## Question

A precursor film for an indium oxide channel contains acetylacetonate ligands that absorb laser light of wavelength 248 nm. An absorbed photon can convert a ligand into products that are transparent at this wavelength.

(a) Set up the equations for the absorber density and the photon flux.
(b) Solve them for the absorber density at every depth and time.
(c) Find the photon flux and the number of converted absorbers.
(d) Find the shape and speed of the conversion front.
(e) Extend the result to a pulsed laser.
(f) Find the dose that converts the back of the film, and compare it with the dose for products that absorb as strongly as the ligand.
(g) Evaluate the results for a model film.

## (a) Premises and equations

The depth $z$ is measured from the illuminated surface, $z=0$, to the back face, $z=L$. The time $t$ is measured from the start of exposure. The premises are:

1. The light enters at normal incidence and travels towards larger $z$. Reflection at the back face, interference and scattering are left out. The incident flux $I_0$, in photons per area and time, is counted just inside the illuminated surface.
2. The absorber density $M(z,t)$ starts at the uniform value $M_0$. Absorbers do not move, and the film keeps its thickness.
3. Each absorber absorbs photons at the rate $sI$, where $I(z,t)$ is the local photon flux and $s$ is a constant absorption cross-section. This convention belongs to attenuation in powers of $e$.
4. A fraction $q$ of the absorbed photons converts the absorber, with $0<q\le 1$. Conversion is immediate and irreversible, and there is no thermal conversion.
5. Products and matrix are transparent at the laser wavelength.
6. The transit time of light through the film is neglected, so the flux at each instant follows the absorber profile at that instant.

A slab of thickness $dz$ holds $M\,dz$ absorbers per area. By premise 3 it removes $sMI\,dz$ photons per area and time. By premise 5 nothing else removes photons. Hence

$$\frac{\partial I}{\partial z}=-sMI,\qquad I(0,t)=I_0 .\tag{1}$$

Absorption events occur at the rate $sMI$ per volume, and a fraction $q$ of them removes an absorber:

$$\frac{\partial M}{\partial t}=-q\,sMI,\qquad M(z,0)=M_0 .\tag{2}$$

For constant $I_0$, introduce the dimensionless variables

$$A=sM_0z,\qquad S=q\,sI_0t,\qquad m=\frac{M}{M_0},\qquad i=\frac{I}{I_0}.$$

$A$ is the initial optical depth down to $z$. $S$ is the dose at the surface, expressed as the expected number of conversions per absorber if an absorber could be converted repeatedly. Since $\partial/\partial z=sM_0\,\partial/\partial A$ and $\partial/\partial t=q\,sI_0\,\partial/\partial S$, equations (1) and (2) become

$$\frac{\partial i}{\partial A}=-mi,\qquad \frac{\partial m}{\partial S}=-mi,\qquad i(0,S)=1,\qquad m(A,0)=1.\tag{3}$$

## (b) Absorber profile

The two equations are coupled through the product $mi$. The dose received at a given depth turns them into one ordinary differential equation. Define

$$J(A,S)=\int_0^S i(A,S')\,dS'.\tag{4}$$

**Step 1: absorber density from local dose.** At fixed $A$, the second equation in (3) is linear in $m$, with the rate $i$. Its solution with $m(A,0)=1$ is

$$m=e^{-J}.\tag{5}$$

**Step 2: local dose as a function of depth.** Differentiate (4) with respect to $A$, which is permitted for a continuously differentiable flux. Then use both equations in (3):

$$\frac{\partial J}{\partial A}=\int_0^S\frac{\partial i}{\partial A}\,dS'
=-\int_0^S mi\,dS'
=\int_0^S\frac{\partial m}{\partial S'}\,dS'
=m(A,S)-1 .$$

With (5) this closes:

$$\frac{\partial J}{\partial A}=-(1-e^{-J}).\tag{6}$$

At the surface $i=1$, so (4) gives the starting value $J(0,S)=S$.

**Step 3: integration.** Take $S>0$. The constant $J=0$ solves (6), and solutions of (6) are unique, so a solution that starts at $J=S>0$ stays positive. Division by $1-e^{-J}$ is therefore allowed:

$$\frac{dJ}{1-e^{-J}}=\frac{e^J\,dJ}{e^J-1}=d\ln(e^J-1)=-dA .$$

Integration from the surface to optical depth $A$ gives

$$\ln\frac{e^J-1}{e^S-1}=-A,
\qquad e^J=1+(e^S-1)e^{-A}.\tag{7}$$

**Step 4: result.** Insert (7) into (5) and multiply numerator and denominator by $e^A$:

$$\boxed{\frac{M}{M_0}=\frac{e^A}{e^A+e^S-1},\qquad A=sM_0z,\quad S=q\,sI_0t.}\tag{8}$$

For $S=0$ the formula gives $M=M_0$, as the initial condition requires. At the surface it gives $M/M_0=e^{-S}$, which is first-order decay under the unattenuated flux.

## (c) Flux and photon balance

By definition (4), $i=\partial J/\partial S$. Differentiating (7) at fixed $A$ gives $e^J\,\partial J/\partial S=e^{S-A}$, and therefore

$$\frac{I}{I_0}=\frac{e^S}{e^A+e^S-1}.\tag{9}$$

**Check by substitution.** Write $D=e^A+e^S-1$. Then

$$\frac{\partial m}{\partial S}=-\frac{e^Ae^S}{D^2}=-mi,
\qquad
\frac{\partial i}{\partial A}=-\frac{e^Se^A}{D^2}=-mi .$$

Both equations in (3) are satisfied. At $A=0$ equation (9) gives $i=1$, and at $S=0$ it gives $i=e^{-A}$, the attenuation law of the unconverted film.

**Number of conversions.** Let $A_L=sM_0L$ be the initial optical depth of the whole film and $J_L=J(A_L,S)$. The number of converted absorbers per area is

$$C=\int_0^L(M_0-M)\,dz=\frac1s\int_0^{A_L}(1-m)\,dA .$$

Step 2 showed that $1-m=-\partial J/\partial A$. The integral is therefore the difference between the surface dose and the back-face dose:

$$C=\frac{S-J_L}{s},\qquad
J_L=\ln\!\left[1+(e^S-1)e^{-A_L}\right].\tag{10}$$

Here $S/s=qI_0t$ is $q$ times the number of photons that entered per area, and $J_L/s$ is $q$ times the number that left through the back. Equation (10) thus states that $C$ equals $q$ times the number of absorbed photons. Division by $M_0L$ gives the mean conversion

$$X=\frac{C}{M_0L}=\frac{S-J_L}{A_L}.\tag{11}$$

## (d) Conversion front

Define the front as the depth $z_h$ at which half the absorbers remain. Setting $m=\tfrac12$ in (8) gives $2e^A=e^A+e^S-1$, so that

$$A_h=sM_0z_h=\ln(e^S-1).\tag{12}$$

This depth is positive for $S>\ln2$. At $S=\ln2$ half the absorbers at the surface have been converted, and the front enters the film.

**Shape.** By (12), $e^S-1=e^{A_h}$. Inserting this into (8) gives

$$\frac{M}{M_0}=\frac{1}{1+e^{-(A-A_h)}}
=\frac{1}{1+\exp[-sM_0(z-z_h)]}.\tag{13}$$

The profile depends on depth and time through the distance $z-z_h$ from the front. It is a logistic step that moves without changing its width. The remaining fraction $\mu$ is found where $A-A_h=\ln[\mu/(1-\mu)]$. The fractions $1/10$ and $9/10$ lie at $-\ln9$ and $+\ln9$, so the distance between them is

$$w=\frac{2\ln 9}{sM_0}.\tag{14}$$

A larger cross-section or absorber density makes the front sharper. The flux and the quantum yield do not enter its width.

**Speed.** Differentiate (12) with respect to time, with $dS/dt=q\,sI_0$:

$$v=\frac{dz_h}{dt}
=\frac{1}{sM_0}\,\frac{e^S}{e^S-1}\,q\,sI_0
=\frac{qI_0}{M_0}\,\frac{1}{1-e^{-S}} .$$

Since $e^S/(e^S-1)=1+1/(e^S-1)$, equation (12) also allows the speed to be written in terms of the optical depth the front has reached:

$$\boxed{v=\frac{qI_0}{M_0}\left(1+e^{-A_h}\right)\;\longrightarrow\;\frac{qI_0}{M_0}\quad\text{for }A_h\to\infty.}\tag{15}$$

The front enters at $A_h=0$ with twice the limiting speed and slows down as it goes deeper. For the limit to be approached inside the film, the film must satisfy $A_L\gg1$.

The limiting speed follows from photon counting as well. When the front is deep inside an optically thick film, and the unconverted part behind it still has a large optical depth, nearly all incident photons are absorbed. They convert $qI_0$ absorbers per area and time. A step of fixed shape that advances by $v\,dt$ converts $M_0v\,dt$ absorbers per area. Equating the two gives $v=qI_0/M_0$. The cross-section cancels: it sets the width of the front, while the supply of photons sets its speed.

## (e) Pulsed laser

Let the incident flux be a function of time, $I_0(t)$, and redefine the dose as

$$S(t)=q\,s\,\Phi(t),\qquad \Phi(t)=\int_0^tI_0(t')\,dt',$$

where $\Phi$ is the number of photons that have entered per area. Try $M=M_0\,m(A,S(t))$ and $I=I_0(t)\,i(A,S(t))$ with the functions $m$ and $i$ from (8) and (9). The chain rule gives

$$\frac{\partial M}{\partial t}=M_0\,\frac{\partial m}{\partial S}\,q\,sI_0(t)
=-q\,s\,(M_0m)\,(I_0(t)\,i)=-q\,sMI,$$

$$\frac{\partial I}{\partial z}=I_0(t)\,\frac{\partial i}{\partial A}\,sM_0=-sMI .$$

Both rate equations hold, together with the initial and surface conditions. Under premises 1 to 6 the profile depends on the accumulated number of photons, and the distribution of these photons over time does not matter.

For equal pulses of energy fluence $F$ at wavelength $\lambda$, each pulse brings

$$\Phi_p=\frac{F\lambda}{hc}\tag{16}$$

photons per area. After $N$ pulses $S=Nq\,s\Phi_p$. By (12), the advance of the front per pulse tends to

$$\delta=\frac{q\,s\Phi_p}{sM_0}=\frac{q\Phi_p}{M_0}\tag{17}$$

at large $S$. With $\nu$ pulses per time the mean flux is $\nu\Phi_p$, and the limiting mean speed is $\nu\delta$, in agreement with (15).

## (f) Dose for conversion at the back face

Require that $1/10$ of the absorbers remain at $z=L$. From (8), $10\,e^{A_L}=e^{A_L}+e^S-1$, so

$$S_b=\ln(1+9e^{A_L}).\tag{18}$$

For $A_L\gg1$ this tends to $A_L+\ln9$. The required dose then grows linearly with film thickness.

Now replace premise 5 by products that absorb with the same cross-section $s$ as the ligand, without further reaction. The total density of absorbing species stays at $M_0$, and the flux keeps its initial profile $i=e^{-A}$. Then $\partial m/\partial S=-e^{-A}m$, with the solution

$$m=\exp(-S\,e^{-A}).$$

Setting $m=1/10$ at the back face gives

$$S_o=e^{A_L}\ln10 .\tag{19}$$

This dose grows exponentially with thickness. Bleaching replaces the exponential by a linear law because each converted layer opens the path to the next one.

## (g) Numerical illustration

**Data.** The precursor film is 300 nm thick. Each laser pulse of wavelength 248 nm brings 5 mJ cm$^{-2}$ into the film. The laser gives 10 pulses per second, and 300 pulses are applied.

The absorber is the acetylacetonate ligand. Its parameters are assumed: cross-section $s=$ 4 × 10⁻¹⁷ cm$^2$, quantum yield $q=$ 0.05 and initial ligand density $M_0=$ 5 × 10²¹ cm$^{-3}$. Premises 1 to 6 are assumed to hold during the pulses too. The results are therefore those of a model film.

**Photons and dose.** The photon energy $hc/\lambda$ is 5.00 eV. By (16) each pulse brings $\Phi_p=$ 6.24 × 10¹⁵ photons per cm$^2$. The dose per pulse is $q\,s\Phi_p=$ 0.0125, and the total dose is $S=$ 3.75.

**Optical depth.** The attenuation length of the unconverted film is $1/(sM_0)=$ 50 nm, which gives $A_L=$ 6.

**Front.** Equation (12) gives $A_h=$ 3.72 and hence $z_h=$ 186 nm. The width from (14) is $w=$ 220 nm. The interval from $z_h-w/2$ to $z_h+w/2$ lies inside the film.

The limiting advance per pulse from (17) is $\delta=$ 0.624 nm, so the limiting mean speed is 6.24 nm/s. At the optical depth reached, (15) with the mean flux gives 6.39 nm/s, which is 2.42 % above the limit.

The absorber profiles (8) after 100, 200, 300 and 400 pulses are compared in the figure, with the fluence per pulse held at 5 mJ cm$^{-2}$ and the film parameters as given above. The front, where each curve crosses the horizontal line at one half, moves towards the back face, while the logistic step keeps its width.

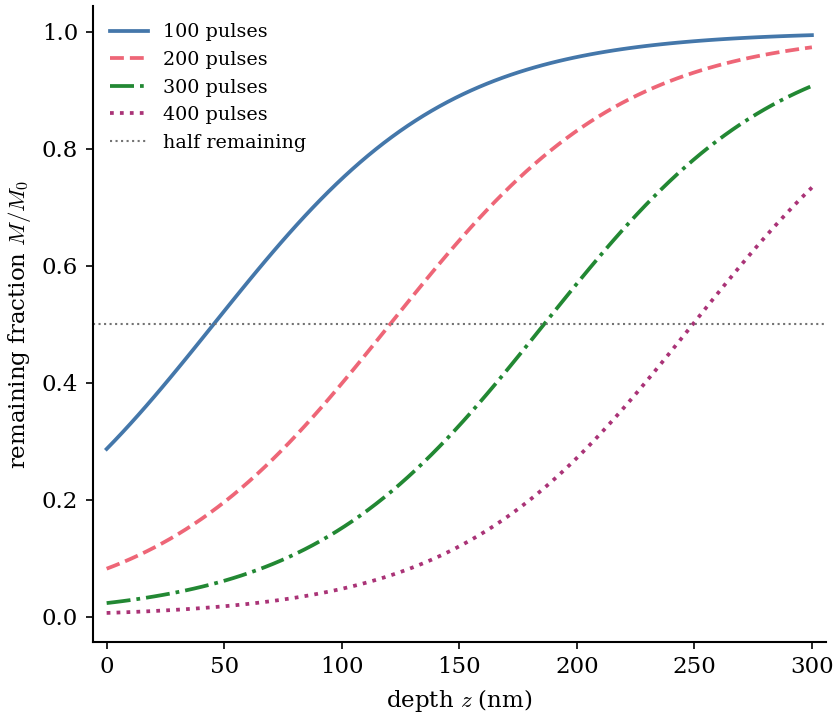

**State of the film after the exposure.**

| Quantity | Equation | Value |
|---|---|---|
| Remaining fraction at the surface | (8) | 0.0236 |
| Remaining fraction at the back face | (8) | 0.907 |
| Mean conversion $X$ | (11) | 0.608 |
| Transmitted fraction before exposure | (9) | 0.00248 |
| Transmitted fraction after exposure | (9) | 0.0952 |

**Conversion at the back face.** To leave at most $1/10$ of the ligands at the back face, (18) requires $S_b=$ 8.20. This corresponds to 657 pulses, rounded up to a whole pulse, or 65.7 s of exposure. With equally absorbing products, (19) would require a dose larger by the factor $S_o/S_b=$ 113.

**Final answer.** After 300 pulses the half-conversion front of the model film lies 186 nm below the surface, and its limiting mean speed is $q\nu\Phi_p/M_0=$ 6.24 nm/s.